# Shot noise of independent current pulses, with transit-time roll-off

## What I want and the conventions

I want the noise spectrum of a current made of many identical pulses that start at random. For a pulse shape $h(t)$ of unit area, the target is

$$S(f)=2eI\,|g(f)|^2 ,$$

where $I$ is the mean current and $g$ is the Fourier transform of $h$. I then want $g$ for a carrier that crosses a depleted layer at constant velocity.

My conventions are these.

- $e>0$ is the elementary charge, and $\mathrm j=\sqrt{-1}$, so that $i(t)$ is free to denote the current.
- The Fourier transform of the pulse is $g(f)=\int_{-\infty}^{\infty}h(t)\exp(-2\pi \mathrm j ft)\,dt$.
- Angle brackets denote the average over the random process, and $C(s)=\langle i(t)\,i(t+s)\rangle-\langle i\rangle^2$ is the covariance of the current at two times a distance $s$ apart.
- $S(f)$ is the one-sided spectral density, for $f\ge 0$, defined by

$$S(f)=2\int_{-\infty}^{\infty}C(s)\exp(-2\pi \mathrm j fs)\,ds. \tag{1}$$

Since $C(s)$ is even, $S(f)$ is real and even when (1) is continued to negative $f$. The inverse transform at $s=0$ then gives $C(0)=\int_{-\infty}^{\infty}\tfrac12 S\,df=\int_0^\infty S\,df$. The area under the one-sided spectrum is therefore the variance of the current. This fixes the factor 2 in (1).

## Premises

**P1. Identical pulses.** Each carrier adds a current $e\,h(t-t_k)$, where $t_k$ is its start time. The function $h$ is real, nonnegative, bounded and piecewise continuous. It vanishes outside a finite interval $0\le t\le\theta$, and $\int h\,dt=1$.

**P2. Poissonian starts.** The start times form a Poisson process of constant rate $\lambda$.

**P3. Linear addition.** The total current is $i(t)=e\sum_k h(t-t_k)$. No pulse changes the shape of another.

For the diode I add the following.

**P4. Planar geometry.** The depleted layer has thickness $d$ and uniform permittivity. It lies between the p region at $x=0$ and the n region at $x=d$, which I treat as unbounded, perfectly conducting planes at fixed positions. The voltage between them is constant, and the fields are quasistatic.

**P5. Electron transit.** Every electron–hole pair is created at $x=0$. The hole is collected there without moving through the layer. The electron crosses the whole layer at the saturation velocity $v$, which in this model does not depend on the field.

P5 also supports P3: the field of one electron cannot alter the velocity of another.

## Step 1: the mean current

I pick a finite time window of length $W$. It is long enough to contain every start time from which a pulse can be nonzero at $t$ or at $t+s$. Let $N$ be the number of starts in the window. By P2, $N$ is Poisson distributed with mean $m=\lambda W$:

$$P(N)=\frac{m^N}{N!}\exp(-m).$$

Two moments are needed. In each, the factor in front cancels the leading factors of $N!$, and the remaining sum is the exponential series:

$$\langle N\rangle=m\sum_{N\ge1}\frac{m^{N-1}}{(N-1)!}\exp(-m)=m,$$

$$\langle N(N-1)\rangle=m^2\sum_{N\ge2}\frac{m^{N-2}}{(N-2)!}\exp(-m)=m^2. \tag{2}$$

I also use a standard property of the Poisson process: once $N$ is given, the $N$ unordered start times are independent and uniformly distributed over the window. One start therefore contributes on average

$$\frac{e}{W}\int_{\text{window}}h(t-u)\,du=\frac{e}{W},$$

because the window covers the whole pulse and the pulse has unit area. Multiplying by $\langle N\rangle=\lambda W$ gives

$$I=\langle i\rangle=e\lambda. \tag{3}$$

The window length has dropped out, as it must.

## Step 2: the covariance

The product of the currents at two times is a double sum,

$$i(t)\,i(t+s)=e^2\sum_{k}\sum_{l}h(t-t_k)\,h(t+s-t_l).$$

I split it into terms with $k=l$ and terms with $k\ne l$.

**Same carrier, $k=l$.** There are $N$ such terms, and each has a single uniform start time $u$. Their average is

$$\langle N\rangle\frac{e^2}{W}\int h(t-u)\,h(t+s-u)\,du
=e^2\lambda\int_{-\infty}^{\infty}h(t')\,h(t'+s)\,dt',$$

with the substitution $t'=t-u$. The limits can be extended to infinity because the window already contains every $u$ at which the integrand is nonzero.

**Different carriers, $k\ne l$.** There are $N(N-1)$ such terms. The two start times are independent, so the average of the product factorises. With (2),

$$\langle N(N-1)\rangle\frac{e^2}{W^2}\left(\int h\,dt\right)^2=(\lambda W)^2\frac{e^2}{W^2}=e^2\lambda^2=I^2 .$$

This is the square of the mean, which the definition of $C$ subtracts. Different carriers leave no correlation, and what remains is each carrier correlated with itself:

$$C(s)=e^2\lambda\int_{-\infty}^{\infty}h(t)\,h(t+s)\,dt. \tag{4}$$

The result depends on $s$ but not on $t$, which justifies writing $C(s)$ in the first place.

## Step 3: the spectrum

I insert (4) into (1):

$$S(f)=2e^2\lambda\int\!\!\int h(t)\,h(t+s)\exp(-2\pi \mathrm j fs)\,dt\,ds.$$

The integrand is bounded and vanishes outside a finite region, so the order of integration is free. At fixed $t$ I substitute $u=t+s$, which gives $ds=du$ and $s=u-t$. The double integral separates:

$$\int h(u)\exp(-2\pi \mathrm j fu)\,du\;\int h(t)\exp(+2\pi \mathrm j ft)\,dt=g(f)\,g^*(f)=|g(f)|^2.$$

The second factor is the complex conjugate of the first because $h$ is real. Using $e\lambda=I$ from (3),

$$\boxed{S(f)=2eI\,|g(f)|^2} \tag{5}$$

One power of $e$ has gone into the mean current. The other remains in front, so at fixed $I$ and fixed pulse shape the noise is proportional to the charge per pulse.

## Step 4: the low-frequency limit

At $f=0$ the transform is the area of the pulse, $g(0)=1$. Hence

$$S(0)=2eI, \tag{6}$$

which is the Schottky formula. The shape of the pulse does not enter.

I want to know how low the frequency has to be. Since $\int\!\int h(t)h(u)\,dt\,du=1$, and the imaginary part of the double integral for $|g|^2$ cancels under exchange of $t$ and $u$,

$$1-|g(f)|^2=\int\!\!\int h(t)\,h(u)\,\bigl[1-\cos 2\pi f(t-u)\bigr]\,dt\,du .$$

The integrand is nonnegative, so $|g|^2\le1$ and $S(f)$ never exceeds $2eI$. For an upper bound on the deviation I use $1-\cos y\le y^2/2$. Let $\sigma^2$ be the variance of time when $h(t)$ is read as a probability density. For two independent times drawn from $h$, the mean of $(t-u)^2$ is $2\sigma^2$. Therefore

$$0\le 1-\frac{S(f)}{2eI}\le 4\pi^2f^2\sigma^2. \tag{7}$$

"Low frequency" thus means $2\pi f\sigma\ll1$. The relevant time is the spread of the pulse, not the mean interval $1/\lambda$ between pulses.

## Step 5: the pulse of one electron in the layer

Now I need $h$ for the diode. I first take a uniform sheet of charge $\varsigma$ per area at position $X$ in the layer, with permittivity $\varepsilon$. Let $E_1$ be the field in the $x$ direction for $x<X$, and $E_2$ the field for $x>X$. The constant potential difference $U=\phi(0)-\phi(d)$ and Gauss's law at the sheet give

$$E_1X+E_2(d-X)=U,\qquad \varepsilon(E_2-E_1)=\varsigma .$$

I put $E_1=E_2-\varsigma/\varepsilon$ into the first equation and solve:

$$E_2=\frac{U}{d}+\frac{\varsigma X}{\varepsilon d}. \tag{8}$$

The n-side conductor faces the layer in the $-x$ direction, so its surface charge per area is

$$-\varepsilon E_2=-\frac{\varepsilon U}{d}-\frac{\varsigma X}{d}.$$

The permittivity has dropped out of the part that depends on $X$. Fixed dopant charge in the layer adds a constant to this expression, because the Poisson equation is linear. A constant carries no current.

To pass from a sheet to one carrier, I regard the sheet as many equal charges $q$ with $\varsigma/q$ of them per area. On an unbounded plane, the total charge that each induces does not depend on its lateral position. Each one therefore induces $-qX/d$ on the n side. For an electron, $q=-e$, and the induced charge is $+eX/d$.

While the electron is in flight, no carrier crosses the surface of the n region. The growing charge there must come through the wire. The current into the n terminal, which is the direction of the reverse photocurrent, is

$$\frac{d}{dt}\frac{eX}{d}=\frac{ev}{d}. \tag{9}$$

This is the Shockley–Ramo result for a planar layer. The current begins when the electron starts, not when it arrives. On arrival the induced charge has reached $+e$, and the electron neutralises it without a further pulse in the wire.

With $v$ constant, the flight lasts $\tau=d/v$ and the current is $e/\tau$ throughout. The unit-area pulse is the rectangle

$$h(t)=\frac1\tau\quad(0<t<\tau),\qquad h(t)=0\ \text{otherwise}. \tag{10}$$

It satisfies every condition in P1, with $\theta=\tau$.

## Step 6: the transit-time factor

The transform of (10) is elementary:

$$g(f)=\frac1\tau\int_0^\tau\exp(-2\pi \mathrm j ft)\,dt
=\frac{1-\exp(-2\pi \mathrm j f\tau)}{2\pi \mathrm j f\tau}.$$

I take $\exp(-\pi \mathrm j f\tau)$ out of the numerator. What remains there is $2\mathrm j\sin\pi f\tau$, so

$$g(f)=\exp(-\pi \mathrm j f\tau)\,\frac{\sin\pi f\tau}{\pi f\tau}. \tag{11}$$

The phase records that the pulse is centred at $\tau/2$ and not at zero. It has modulus one and disappears from the spectrum:

$$\boxed{S(f)=2eI\left(\frac{\sin\pi f\tau}{\pi f\tau}\right)^2,\qquad \tau=\frac dv} \tag{12}$$

Three consequences follow.

**Onset.** The rectangle has $\sigma^2=\tau^2/12$, so (7) becomes $1-S/(2eI)\le\pi^2f^2\tau^2/3$.

**Zeros and envelope.** $S$ vanishes at $f=n/\tau$ for $n=1,2,\dots$, where a whole number of periods fits into the flight. Since $\sin^2\le1$, the spectrum lies on or below $2eI/(\pi f\tau)^2$.

**Half-power frequency.** With $y=\pi f\tau$, I need $\sin^2y/y^2=1/2$. The derivative of $\sin y/y$ is $(y\cos y-\sin y)/y^2$. Its numerator is zero at $y=0$ and has derivative $-y\sin y<0$ for $0<y<\pi$, so $\sin y/y$ falls steadily from 1 to 0 on that interval and there is one root. For $y\ge\pi$ the function is at most $1/\pi^2<1/2$, so there is no other. Numerically $y=$ 1.392, which gives

$$f_{1/2}=\frac{y}{\pi\tau},$$

that is, $f_{1/2}\tau=$ 0.4429.

## Step 7: checking the total noise by counting

I can test the prefactor of (12) without using a Fourier transform. By (10), the current at any instant is $e/\tau$ times the number $n$ of electrons in flight. These are the electrons that started during the preceding time $\tau$, so $n$ is Poisson distributed with mean and variance $\lambda\tau$. The variance of the current is

$$\frac{e^2}{\tau^2}\,\lambda\tau=\frac{eI}{\tau}. \tag{13}$$

The spectrum must have this area. With $y=\pi f\tau$,

$$\int_0^\infty S\,df=\frac{2eI}{\pi\tau}\int_0^\infty\frac{\sin^2y}{y^2}\,dy .$$

An antiderivative of the integrand is $\mathrm{Si}(2y)-\sin^2y/y$, where $\mathrm{Si}(z)=\int_0^z(\sin w/w)\,dw$. It vanishes as $y\to0$ and tends to $\pi/2$ as $y\to\infty$. The area is $eI/\tau$, in agreement with (13).

The covariance gives a second check. The overlap of two rectangles in (4) yields

$$C(s)=\frac{eI}{\tau}\left(1-\frac{|s|}{\tau}\right)\quad(|s|<\tau), \tag{14}$$

and zero otherwise. Its value at $s=0$ is again $eI/\tau$. Currents separated by more than one transit time share no electron and are uncorrelated.

## Numerical illustration: a silicon p-i-n photodiode

I take a model silicon p-i-n photodiode with a depleted layer of 10 µm and a mean photocurrent of 10 µA. For the saturation velocity of the electrons I use an assumed value of 10⁷ cm/s. The results below belong to this model.

The transit time is $\tau=d/v=$ 100 ps. The mean number of electrons in flight is $I\tau/e=$ 6240. The low-frequency noise is $2eI=$ 3.20 × 10⁻²⁴ A²/Hz.

Equation (12) then gives the following spectrum.

| $f$ (GHz) | $f\tau$ | $S/(2eI)$ | $S$ (A²/Hz) |
|---|---|---|---|
| 0.1 | 0.0100 | 0.9997 | 3.20 × 10⁻²⁴ |
| 1 | 0.100 | 0.9675 | 3.10 × 10⁻²⁴ |
| 3 | 0.300 | 0.7368 | 2.36 × 10⁻²⁴ |
| 5 | 0.500 | 0.4053 | 1.30 × 10⁻²⁴ |
| 15 | 1.50 | 0.0450 | 1.44 × 10⁻²⁵ |

In the first row, the bound from (7) guarantees a relative deviation from the Schottky value of at most 3.29 × 10⁻⁴. The noise has fallen to half at $f_{1/2}=$ 4.43 GHz, and its first zero is at $1/\tau=$ 10.0 GHz. The last row lies beyond that zero and touches the envelope $2eI/(\pi f\tau)^2$.

The noise falls smoothly from the Schottky value to its first zero and returns beyond it only in low lobes, which touch the upper bound between the zeros. The plot shows $S/(2eI)$ from (12) against frequency for $d=$ 10 µm and $v=$ 10⁷ cm/s, together with the bound, which is the smaller of 1 and $1/(\pi f\tau)^2$. The vertical line marks the half-power frequency.

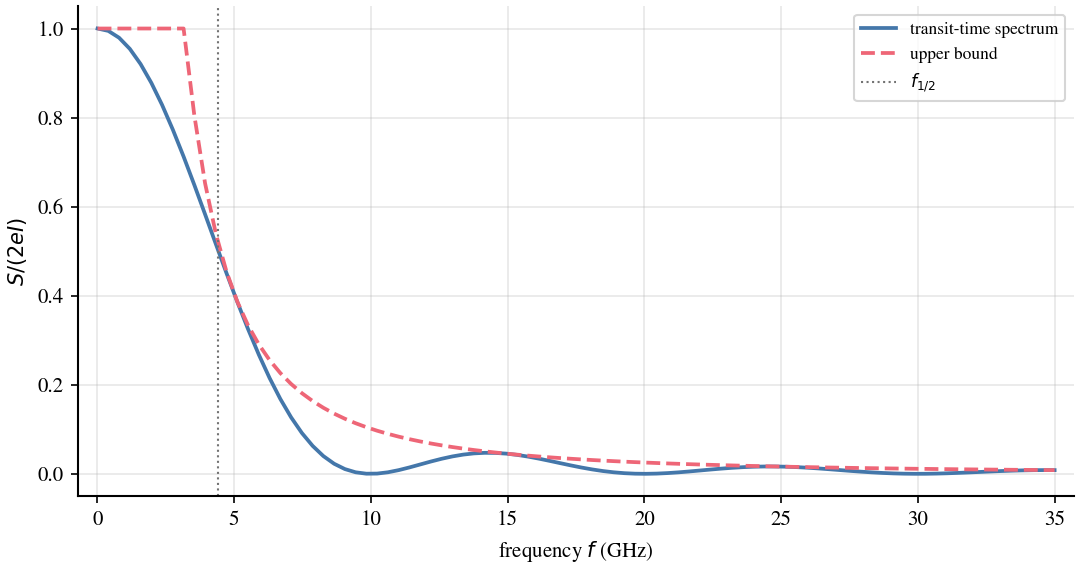

Over all frequencies, the root-mean-square fluctuation is $\sqrt{eI/\tau}=$ 0.127 µA. Relative to the mean current this is 0.0127, equal to one over the square root of the mean number of electrons in flight.